\section*{Midgap spins and H\"uckel gaps of an odd carbon cluster}

\subsection*{Problem}

Model an sp$^2$ cluster in amorphous carbon by one $\pi$ orbital per atom. The orbitals are orthonormal, the site energy is zero, and bonded neighbours are coupled by $-|\beta|$, with an assumed $|\beta| = 3$~eV. The surrounding sp$^3$ matrix contributes no $\pi$ orbitals, each cluster is neutral with one $\pi$ electron per atom, and electron repulsion is left out.

The compact cluster is a triangular piece of the honeycomb lattice. Label its B atoms by non-negative integers $(x,y,z)$ with sum $s-1$, and its A atoms by such triples with sum $s$. A B atom is bonded to the three A atoms reached by raising one label by 1. Take $s = 4$.

\begin{enumerate}
\item Count the atoms, rings and midgap levels.
\item Find the gap $E_g$ between the nearest levels below and above midgap.
\item Compare it with a chain of equally many atoms and with a straight row of equally many fused rings.
\item Find how $E_g$ falls with size in each family.
\end{enumerate}

\subsection*{Step 1: count before you diagonalise}

The triples number
\begin{equation}
N_A=\frac{(s+1)(s+2)}{2},\qquad N_B=\frac{s(s+1)}{2},\qquad N_A-N_B=s+1 .
\end{equation}
Each triple with sum $s-2$ marks the centre of one hexagon, so $M=s(s-1)/2$. Here $N_A=15$, $N_B=10$, $N=25$ and $M=6$.

\textbf{Pause and predict.} Must some levels lie at $E=0$?

Yes. Put all amplitude on A. The condition $E=0$ then gives one equation per B atom,
\begin{equation}
a_{x+1,y,z}+a_{x,y+1,z}+a_{x,y,z+1}=0 ,
\end{equation}
that is, $N_B$ equations for $N_A$ unknowns. At least $N_A-N_B=5$ independent solutions exist. Numerical diagonalisation of the full matrix gives this same number of zero levels.

Reversing the sign of all B amplitudes turns a level $E$ into $-E$, so the other levels form 10 pairs. The bonding levels hold 20 electrons, which leaves 5 electrons for the 5 midgap levels. An odd electron number makes the total spin half-integer, so the cluster carries a spin. If, as an added premise, each midgap level holds one electron and the spins are parallel, then $S=2.5$.

\subsection*{Step 2: the gap around the midgap levels}

For $E\neq0$, eliminate the A amplitudes. Each B atom has three A neighbours, and two adjacent B sites share one A atom. Hence
\begin{equation}
E^2 b=\beta^2(3+T)\,b ,
\label{eq:square}
\end{equation}
where $T$ sums $b$ over the six nearest B sites. Set $X=x+1$, $Y=y+1$, $Z=z+1$, so that $X+Y+Z=L$ with $L=s+2$. Missing B sites are accounted for by $b=0$ on the lines $X=0$, $Y=0$ and $Z=0$.

\textbf{Pause and predict.} Small $E$ needs $T$ close to $-3$. Should $b$ keep its phase from site to site?

No, it should turn by $\pm2\pi/3$ at each step. Try
\begin{equation}
b=e^{2\pi i(X-Y)/3}\,\varphi,\qquad
\varphi=\sin\frac{2\pi X}{L}+\sin\frac{2\pi Y}{L}+\sin\frac{2\pi Z}{L}.
\end{equation}
Because $X+Y+Z=L$,
\begin{equation}
\varphi=4\sin\frac{\pi X}{L}\sin\frac{\pi Y}{L}\sin\frac{\pi Z}{L},
\end{equation}
which vanishes on the three lines and is positive between them. Three of the six steps carry the phase factor $e^{-2\pi i/3}$ and their reverses carry $e^{2\pi i/3}$. In each group of three, a given coordinate changes by $+1$, $0$ and $-1$. The two phase factors add to $-1$, so
\begin{equation}
Tb=-\left(1+2\cos\frac{2\pi}{L}\right)b .
\end{equation}
Equation~\eqref{eq:square} becomes $E^2=4\beta^2\sin^2(\pi/L)$. For the present $s$, diagonalisation shows that no non-zero level lies closer to midgap. Therefore
\begin{equation}
E_g=4|\beta|\sin\frac{\pi}{s+2}
=4(3\ \mathrm{eV})\sin\frac{\pi}{6}
=6.00\ \mathrm{eV}.
\label{eq:tri}
\end{equation}
The midgap levels halve this interval: the step from midgap to the next empty level is 3.00~eV.

\subsection*{Step 3: stretch the cluster}

\textbf{The chain.} Amplitudes $\sin[nk\pi/(N+1)]$ vanish at the fictitious sites $n=0$ and $n=N+1$, and give
\begin{equation}
E_k=-2|\beta|\cos\frac{k\pi}{N+1},\qquad k=1,\dots,N .
\end{equation}

\textbf{Pause and predict.} What changes when $N$ goes from even to odd?

For odd $N$, the level $k=(N+1)/2$ sits at zero and holds one unpaired electron. The gap around it, and the ordinary gap for even $N$, are
\begin{equation}
E_g^{\mathrm{odd}}=4|\beta|\sin\frac{\pi}{N+1},\qquad
E_g^{\mathrm{even}}=4|\beta|\sin\frac{\pi}{2(N+1)} .
\end{equation}
With $N=25$ the first is 1.45~eV. With one atom more, the second is 0.698~eV.

\textbf{The row of rings.} View it as two zigzag chains of $2M+1$ atoms, joined at odd positions. Under exchange of the chains the amplitudes have parity $p=\pm1$. Let $u_j$ denote those at odd positions and $v_j$ those at even positions:
\begin{equation}
Ev_j=-|\beta|(u_j+u_{j+1}),\qquad
(E+p|\beta|)u_j=-|\beta|(v_{j-1}+v_j),
\end{equation}
with $v_0=v_{M+1}=0$. Eliminate $u$ and insert $v_j=\sin j\theta$, where $\theta=k\pi/(M+1)$ and $k=1,\dots,M$:
\begin{equation}
E(E+p|\beta|)=2\beta^2(1+\cos\theta),\qquad
E=\frac{|\beta|}{2}\left[-p\pm\sqrt{9+8\cos\theta}\right].
\end{equation}
The remaining solutions, with all $v_j=0$, lie at $E=-p|\beta|$. The levels nearest zero have $k=M$, so
\begin{equation}
E_g^{\mathrm{row}}=|\beta|\left[\sqrt{9-8\cos\frac{\pi}{M+1}}-1\right]
=1.02\ \mathrm{eV}
\end{equation}
for $M=6$. This row has $4M+2=26$ atoms, equally many on each sublattice, and no midgap level.

\subsection*{Step 4: which gap closes fastest?}

\textbf{Pause and predict.} Rank the three families by the power of size before reading on.

For long chains the sines reduce to their arguments, so both chain gaps fall as $1/N$. For long rows, $\cos q\simeq1-q^2/2$ with $q=\pi/(M+1)$ gives
\begin{equation}
E_g^{\mathrm{row}}\to\frac{2\pi^2|\beta|}{(M+1)^2}.
\end{equation}

For large triangles, let $\varphi$ vary slowly and let $a$ be the bond length. Expanding $T$ to second order turns \eqref{eq:square} into
\begin{equation}
-(\hbar v)^2\nabla^2\varphi=E^2\varphi,\qquad \hbar v=\tfrac32|\beta|a ,
\end{equation}
which is Dirac confinement with $\varphi=0$ at the edge. A positive solution of this boundary problem is its lowest one, so the mode of Step 2 sets the gap. Since $s\to\sqrt{2M}$, equation~\eqref{eq:tri} gives
\begin{equation}
E_g\to\frac{2\sqrt2\,\pi|\beta|}{\sqrt M}.
\end{equation}
For another fixed shape with the same edge condition, the lowest eigenvalue of $-\nabla^2$ scales as the inverse area. The power $M^{-1/2}$ therefore stays.

At $M=6$ this limiting form would give 10.9~eV, above the 6.00~eV of the lattice formula, so the small cluster needs equation~\eqref{eq:tri}.

Step 4 is illustrated by plotting $E_g$ against the number of atoms for the three families, with $|\beta| = 3$~eV held fixed and the lattice formulas drawn as continuous curves through the allowed sizes. For large clusters the row of rings falls most steeply, the odd chain less so, and the triangle most slowly, so the triangle keeps by far the widest gap.

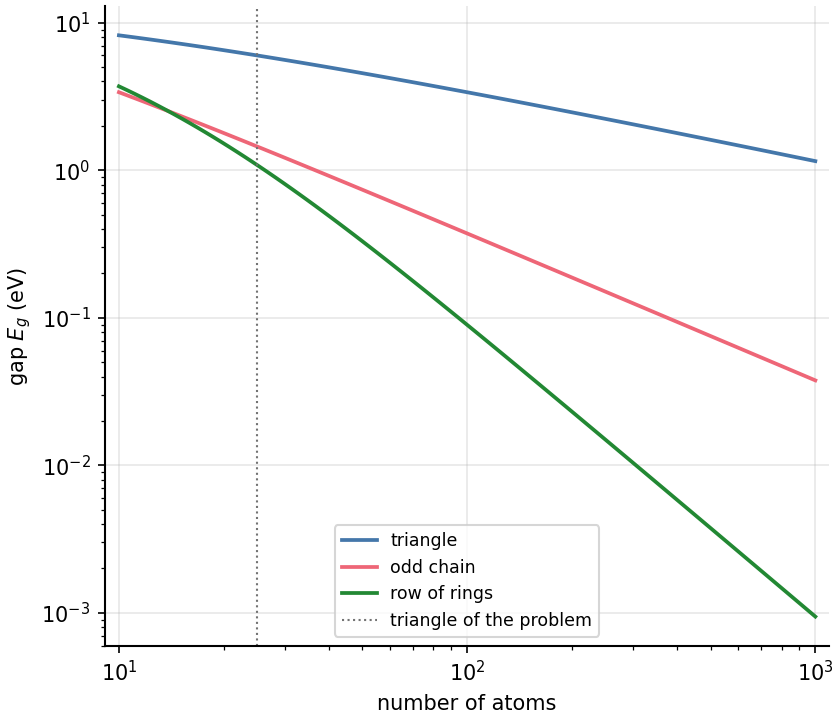

\subsection*{Answer}

\begin{center}
\begin{tabular}{lccc}
Cluster & Atoms & Midgap levels & $E_g$ (eV)\\
\hline
Triangle & 25 & 5 & 6.00\\
Odd chain & 25 & 1 & 1.45\\
Row of rings & 26 & 0 & 1.02
\end{tabular}
\end{center}

In this model the atom count alone does not fix the gap: the triangle and the odd chain have equally many atoms but different gaps. The sublattice imbalance supplies the midgap levels, and the shape sets the distance to the levels around them.